# Activation energy from a single operating point

Two model films carry uniform, steady current and lose heat in proportion to their temperature rise above $T_0=300$ K. Their conductivities are thermally activated, $\sigma\propto e^{-E_a/kT}$, with different $E_a$ and prefactors. At P they share current density, voltage and temperature, hence also resistance. Their activation energies show in the directions in which the curves leave P.

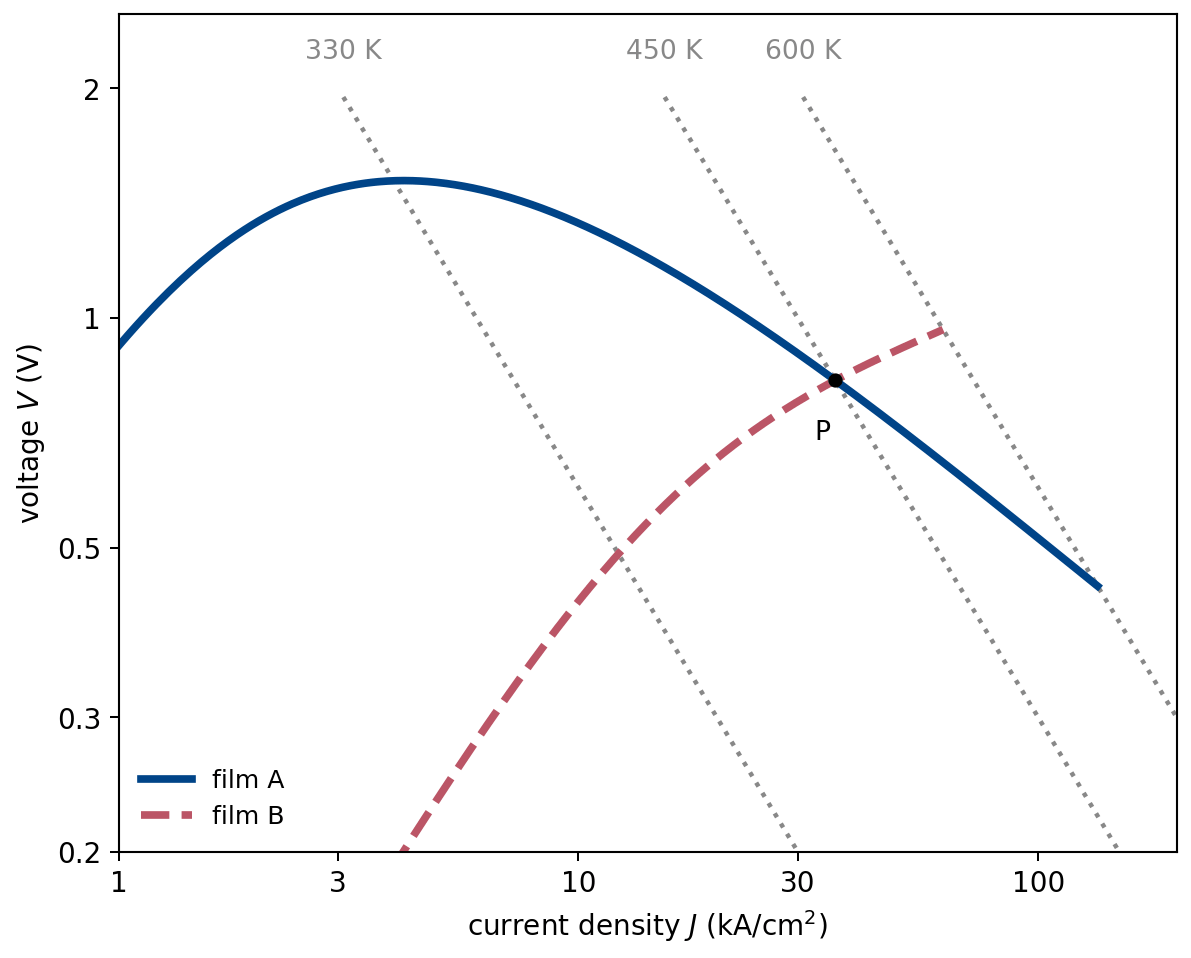

## Reading the slope

Each dotted line joins states of equal heating power $JV\propto T-T_0$, and so of equal temperature. The ratio $J/V$ is proportional to $\sigma$. With $s=d\ln V/d\ln J$, comparing the logarithmic changes of ratio and product gives

$$\frac{1-s}{1+s}=\frac{d\ln\sigma}{d\ln(T-T_0)}=\frac{E_a(T-T_0)}{kT^2}.$$

Film A passes through 1 V and 0.5 V on either side of P. Read the two currents: their ratio is about 4.6, so $s\approx-\ln 2/\ln 4.6\approx-0.45$. The left side is then 2.6. At the temperature of P, $kT^2/(T-T_0)=0.116$ eV, giving $E_a\approx0.3$ eV.

For film B, the sign of the slope at P already tells on which side of 0.116 eV its activation energy lies; a tangent there supplies the value. Neither estimate needs the film thickness or the conductivity prefactor.